# The Kirchhoff transform for power-law conductivity

**Student:** Heat conduction is nonlinear once the conductivity depends on temperature. How can a change of variable make a steady problem linear?

**Lecturer:** The premises come first. A bounded, connected body consists of one homogeneous, isotropic material. Its conductivity $k(T)$ depends on position through the absolute temperature $T>0$ alone, is positive, and has a continuous derivative. Heat is generated at a rate $g(\mathbf r)$ per volume, a given function of position that does not depend on $T$. The state is steady, nothing in the body moves, and all fields are smooth enough for the divergence theorem.

In any part $V$ of the body the stored energy is constant, so the heat leaving through the surface equals the heat generated inside:

$$\oint_{\partial V}\mathbf q\cdot d\mathbf S=\int_V g\,dV .$$

The divergence theorem turns the left side into $\int_V\nabla\cdot\mathbf q\,dV$. Since $V$ is arbitrary and the integrands are continuous, $\nabla\cdot\mathbf q=g$. Fourier's law, $\mathbf q=-k(T)\nabla T$, then gives

$$\nabla\cdot\left[k(T)\nabla T\right]=-g. \tag{1}$$

**Student:** If I expand the divergence, I get $k\nabla^2T+k'(T)|\nabla T|^2$. Where could that squared gradient go?

**Lecturer:** Into the second derivative of a new variable. Choose a reference temperature $T_0>0$, write $k_0=k(T_0)$, and define

$$\theta=\Theta(T)=T_0+\frac1{k_0}\int_{T_0}^{T}k(T')\,dT'. \tag{2}$$

The fundamental theorem of calculus gives $d\theta/dT=k(T)/k_0$. By the chain rule,

$$k_0\nabla\theta=k(T)\nabla T=-\mathbf q. \tag{3}$$

Taking the divergence of (3) and inserting (1) gives

$$k_0\nabla^2\theta=-g. \tag{4}$$

The left side of (4) equals your expanded expression, squared gradient included. The equation is linear in $\theta$ because $k_0$ is a constant and $g$ is a given function of position.

**Student:** Have we lost information? I want $T$, and $\theta$ is an integral over it.

**Lecturer:** Nothing is lost. Because $k>0$, $\Theta$ is strictly increasing, so each value of $\theta$ that $\Theta$ takes belongs to one temperature. It follows that $\theta$ and $T$ have their maxima at the same places.

The steps also run backwards. Suppose a solution $\theta(\mathbf r)$ of (4) stays within the range of values that $\Theta$ takes. Then $T=\Theta^{-1}(\theta)$ is defined everywhere, (3) holds by the chain rule, and the divergence of (3) returns (1).

**Student:** That covers the interior. Couldn't the nonlinearity come back through the boundary?

**Lecturer:** That depends on the boundary condition. Let $\partial/\partial\nu$ be the derivative along the outward normal.

- Where the temperature is held at a given $T_b$, the condition becomes $\theta=\Theta(T_b)$, a known value.
- Where the outward heat flux $q_\nu$ is given, (3) makes it $-k_0\,\partial\theta/\partial\nu=q_\nu$, which is linear in $\theta$.
- Where heat passes to surroundings at $T_a$ with a constant coefficient $h>0$, it becomes $-k_0\,\partial\theta/\partial\nu=h\left[\Theta^{-1}(\theta)-T_a\right]$. This is linear in $\theta$, up to a constant, if $\Theta^{-1}$ is a straight line. Its slope is $k_0/k$, so that requires a constant $k$ over the temperatures concerned.

From here on I admit the first two kinds, with a part of the surface of nonzero area held at given temperature.

**Student:** Could the linear problem then have several solutions, each with its own temperature field?

**Lecturer:** No. Let $w$ be the difference of two solutions for the same $g$ and the same boundary data. Then $\nabla^2w=0$ inside, $w=0$ on the held part of the surface, and $\partial w/\partial\nu=0$ on the rest. The product rule gives

$$\nabla\cdot(w\nabla w)=|\nabla w|^2+w\nabla^2w=|\nabla w|^2 .$$

Integrating over the body,

$$\int|\nabla w|^2\,dV=\oint w\,\frac{\partial w}{\partial\nu}\,dS=0,$$

because one factor of the surface integrand vanishes on each part. Hence $\nabla w=0$, so $w$ is constant in the connected body. It is zero on the held part, so it is zero throughout. The data fix $\theta$.

## Closed forms

**Student:** So far the integral in (2) is just a symbol. When can I write the temperature down?

**Lecturer:** Take the power law

$$k(T)=k_0\left(\frac{T}{T_0}\right)^{-n},\qquad T>0, \tag{5}$$

with a real constant $n$. A positive $n$ means that the conductivity falls as the temperature rises. Use the dimensionless variables

$$\tau=\frac{T}{T_0},\qquad u=\frac{\theta-T_0}{T_0}.$$

Substituting $T'=T_0s$ in (2) gives $u=\int_1^\tau s^{-n}\,ds$. For $n\ne1$ this is

$$u=\frac{\tau^{1-n}-1}{1-n}. \tag{6}$$

Multiply by $1-n$ and add 1:

$$\tau^{1-n}=1+(1-n)u. \tag{7}$$

The left side is positive, so the right side must be positive too. On positive numbers the power $1-n\ne0$ is one-to-one, and raising both sides to $1/(1-n)$ gives

$$T=T_0\left[1+(1-n)\frac{\theta-T_0}{T_0}\right]^{1/(1-n)},\qquad n\neq1. \tag{8}$$

**Student:** At $n=1$ that exponent is undefined. Does the physics break there?

**Lecturer:** The integral stays well defined. For $n=1$ it is $u=\int_1^\tau ds/s=\ln\tau$, so

$$T=T_0\exp\left(\frac{\theta-T_0}{T_0}\right),\qquad n=1. \tag{9}$$

Equation (8) also approaches this form. Put $m=1-n$ and hold $u$ fixed. The logarithm of $(1+mu)^{1/m}$ is $\ln(1+mu)/m$. As $m\to0$, this tends to the derivative of $\ln(1+mu)$ with respect to $m$ at $m=0$, which is $u$. The bracket with its exponent therefore tends to $e^u$.

## The limit for $n>1$

**Student:** You required the right side of (7) to be positive. Is that a mathematical formality, or does it restrict the heating?

**Lecturer:** It restricts the heating when $n>1$. Read the range of $u$ from (6) as $\tau$ runs from 0 to infinity:

| Exponent | Values that $\theta-T_0$ can take |
|---|---|
| $n<1$ | above $-T_0/(1-n)$, with no upper bound |
| $n=1$ | all real values |
| $n>1$ | below $T_0/(n-1)$, with no lower bound |

The end values in the table are approached but not taken. In the last row, $\tau^{1-n}$ tends to zero as $\tau\to\infty$, and $u$ tends to $1/(n-1)$. In terms of the conductivity integral,

$$\int_{T_0}^{\infty}k(T)\,dT=\frac{k_0T_0}{n-1},\qquad n>1. \tag{10}$$

An infinite temperature range supplies a finite conductivity integral.

**Student:** But the linear equation (4) doesn't know about this bound. What if its solution goes past it?

**Lecturer:** Then no steady temperature field exists under our premises. Let $\vartheta(\mathbf r)$ be the solution of (4) with the transformed boundary data, and suppose that $\vartheta-T_0$ reaches or exceeds $T_0/(n-1)$ at some point. Assume for contradiction that a steady field $T(\mathbf r)$, finite and positive everywhere, satisfies (1) and the boundary conditions. Its transform $\Theta(T)$ solves the same linear problem. By uniqueness, $\Theta(T)=\vartheta$ at every point. Yet $\Theta(T)-T_0<T_0/(n-1)$ for every finite $T$. The two statements contradict each other, so the assumed field does not exist.

If instead $\vartheta-T_0$ stays below the bound throughout the closed body, (8) gives a finite positive temperature everywhere, and the backward argument shows that it is a steady state. For $n>1$ the criterion is therefore both necessary and sufficient:

$$\text{a steady state exists}\iff \vartheta-T_0<\frac{T_0}{n-1}\ \text{everywhere}. \tag{11}$$

**Student:** Let me test that with $n=5/4$. The exponent in (8) is then $-4$, and an even power of a negative bracket is positive. Why can't I accept the positive temperature that comes out?

**Lecturer:** Put it back into (6). The bound is $u=4$, so take $u=4+v$ with $v>0$. The bracket is $1-u/4=-v/4$, and (8) returns $\tau=(v/4)^{-4}$. Then $\tau^{-1/4}=v/4$, and the forward transform gives

$$\frac{\tau^{-1/4}-1}{-1/4}=4\left(1-\frac v4\right)=4-v .$$

You started from $4+v$. The number is positive, but it belongs to a different $\theta$ and does not solve your problem. The sign of the bracket has to be checked before the power is taken.

**Student:** The bound contains $T_0$, and I chose $T_0$ myself. Can I move the limit by choosing another reference?

**Lecturer:** No. Let the new reference be $T_1$, with $k_1=k(T_1)$ and transformed variable $\theta_1$. From (2),

$$k_1(\theta_1-T_1)=\int_{T_1}^{T}k\,dT'=k_0(\theta-T_0)-\int_{T_0}^{T_1}k\,dT'.$$

The bound on $k_0(\theta-T_0)$ is the integral of $k$ from $T_0$ to infinity. The bound on $k_1(\theta_1-T_1)$ is the integral from $T_1$ to infinity. These two bounds also differ by $\int_{T_0}^{T_1}k\,dT'$. Variable and bound shift by the same amount, so the margin between them, in watts per metre, is unchanged.

## A heated semiconductor bridge

**Student:** Show me a case where I can follow every quantity from the heating to the peak temperature.

**Lecturer:** Take a model semiconductor bridge of length $2L$ and constant cross-section, lying along $-L\le x\le L$. Both ends are held at $T_0$, the side faces are insulated, and $g$ is uniform. Try a $\theta$ that depends on $x$ alone. Its normal derivative on the side faces is zero, as insulation demands, and (4) becomes

$$\frac{d^2\theta}{dx^2}=-\frac g{k_0}.$$

Two integrations give $\theta=-gx^2/(2k_0)+C_1x+C_2$. Equal values at $x=\pm L$ require $C_1=0$, and the value $T_0$ there fixes $C_2$. Thus

$$\theta(x)=T_0+\frac{g\,(L^2-x^2)}{2k_0}. \tag{12}$$

By uniqueness, this is the solution of the linear problem.

**Student:** Isn't (12) simply the temperature for constant conductivity?

**Lecturer:** Yes, for constant conductivity $k_0$: (2) then reduces to $\theta=T$. For the power law, (12) is an intermediate result that still has to pass through (8). Its maximum is at $x=0$, so for $n>1$ the peak temperature is

$$T_{\max}=T_0\left[1-\frac{(n-1)gL^2}{2k_0T_0}\right]^{-1/(n-1)}, \tag{13}$$

provided the bracket is positive. By (11), that condition reads

$$g<g_{\lim}=\frac{2k_0T_0}{(n-1)L^2}. \tag{14}$$

**Student:** Before I trust (13), can I get the peak condition without $\theta$?

**Lecturer:** Integrate the energy balance from the centre. The temperature is symmetric about $x=0$, so no heat crosses the midplane. The flux at $x>0$ carries the heat generated between 0 and $x$:

$$-k(T)\frac{dT}{dx}=gx .$$

Integrating from $x=0$ to $x=L$, where $T$ falls from $T_{\max}$ to $T_0$, gives

$$\int_{T_0}^{T_{\max}}k(T)\,dT=\frac{gL^2}{2}. \tag{15}$$

Inserting (5) and solving for $T_{\max}$ reproduces (13). Equation (15) also shows the origin of the limit: by (10), its left side stays below $k_0T_0/(n-1)$ however hot the centre is.

**Student:** Now the numbers, please.

**Lecturer:** The ends are held at $T_0$ = 300 K. The other parameters are assumed for the model: $k_0$ = 50 W/(m K), $n$ = 1.25, $L$ = 100 µm and $g$ = 1.5 × 10¹² W/m³.

First, the linear problem. The peak value of $u$ is $gL^2/(2k_0T_0)$ = 0.500, so the peak of $\theta$ is 450 K.

Second, the existence check. The limit on $\theta-T_0$ is $T_0/(n-1)$ = 1200 K, while the bridge reaches 150 K. Equivalently, (14) gives $g_{\lim}$ = 1.20 × 10¹³ W/m³, which is above the assumed heating. A steady state exists.

Third, the temperature. Equation (13) gives $T_{\max}$ = 512 K. Halfway between the centre and an end, $L^2-x^2=3L^2/4$, so $u$ is three quarters of its peak value, and (8) gives 445 K.

**Student:** Why is the true peak hotter than the peak of $\theta$?

**Lecturer:** For $n>0$ the conductivity above $T_0$ is less than $k_0$. At the centre of this model bridge it is 25.6 W/(m K). The integral in (2) therefore grows more slowly than $k_0(T-T_0)$, and $T$ exceeds $\theta$ wherever $T>T_0$. At the centre the difference is 61.8 K.

Temperature $T$ and transformed variable $\theta$ are plotted here against the position $x$ along the model bridge, with $T_0$ = 300 K, $k_0$ = 50 W/(m K), $n$ = 1.25, $L$ = 100 µm and $g$ = 1.5 × 10¹² W/m³ held fixed. The two curves meet at the ends and peak together at the centre, where the gap between them is widest.

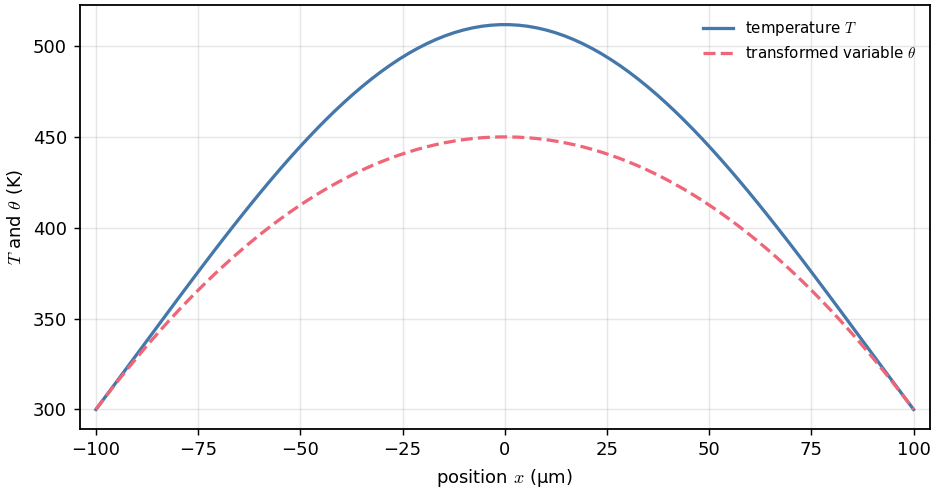

